The different starting heights in panel (b) don't mean that attachment kinetics changes with wavelength, as you concluded. All three curves share one kinetic parameter, the length $d$ (adatom diffusivity divided by attachment velocity), and you can recover it from their slopes at the step.

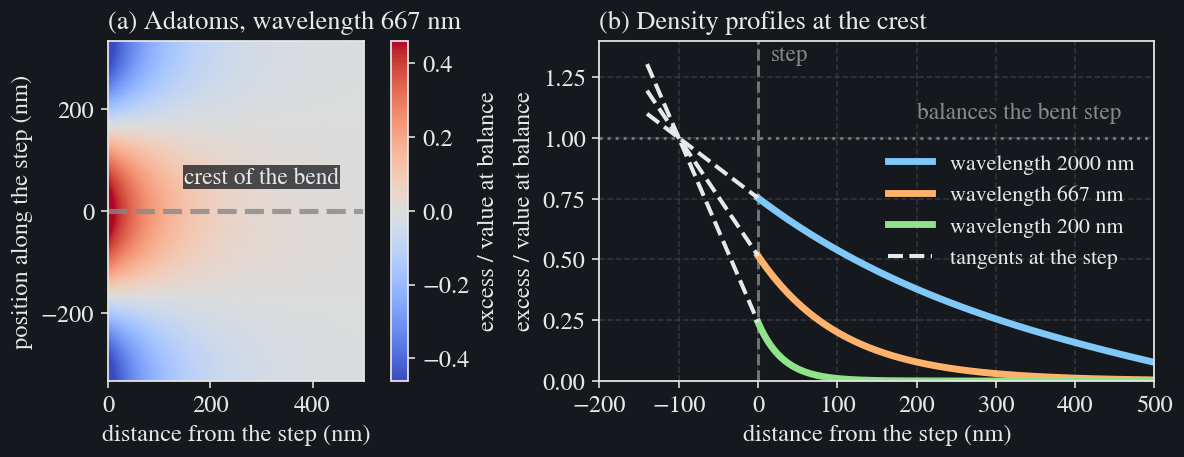

These are quasi-steady diffusion profiles on a 500 nm terrace, with the neighbouring steps held straight. With $c$ the plotted excess and $x$ the distance from the step, equating attachment to diffusive flux gives

$$1-c(0)=-d\,c'(0).$$

Each tangent therefore reaches $c=1$ at $x=-d$, whatever the wavelength. Follow the white dashed lines left to the dotted line and read $d$ where they meet. That stretch is an extrapolation, not a density behind the step.

You can check your reading against the green curve. Its wavelength $\lambda$ is short enough for the far side of the terrace not to matter, so

$$c(0)=\frac{1}{1+2\pi d/\lambda}.$$

Your $d$ should return green's height at the step.

The heights do differ for a physical reason: longer bends must drive adatoms across longer distances, so diffusion takes a larger share of the total resistance.

The construction gives only the ratio, not diffusivity or attachment velocity separately. Here $d$ was a model input; for real silicon steps it is poorly known.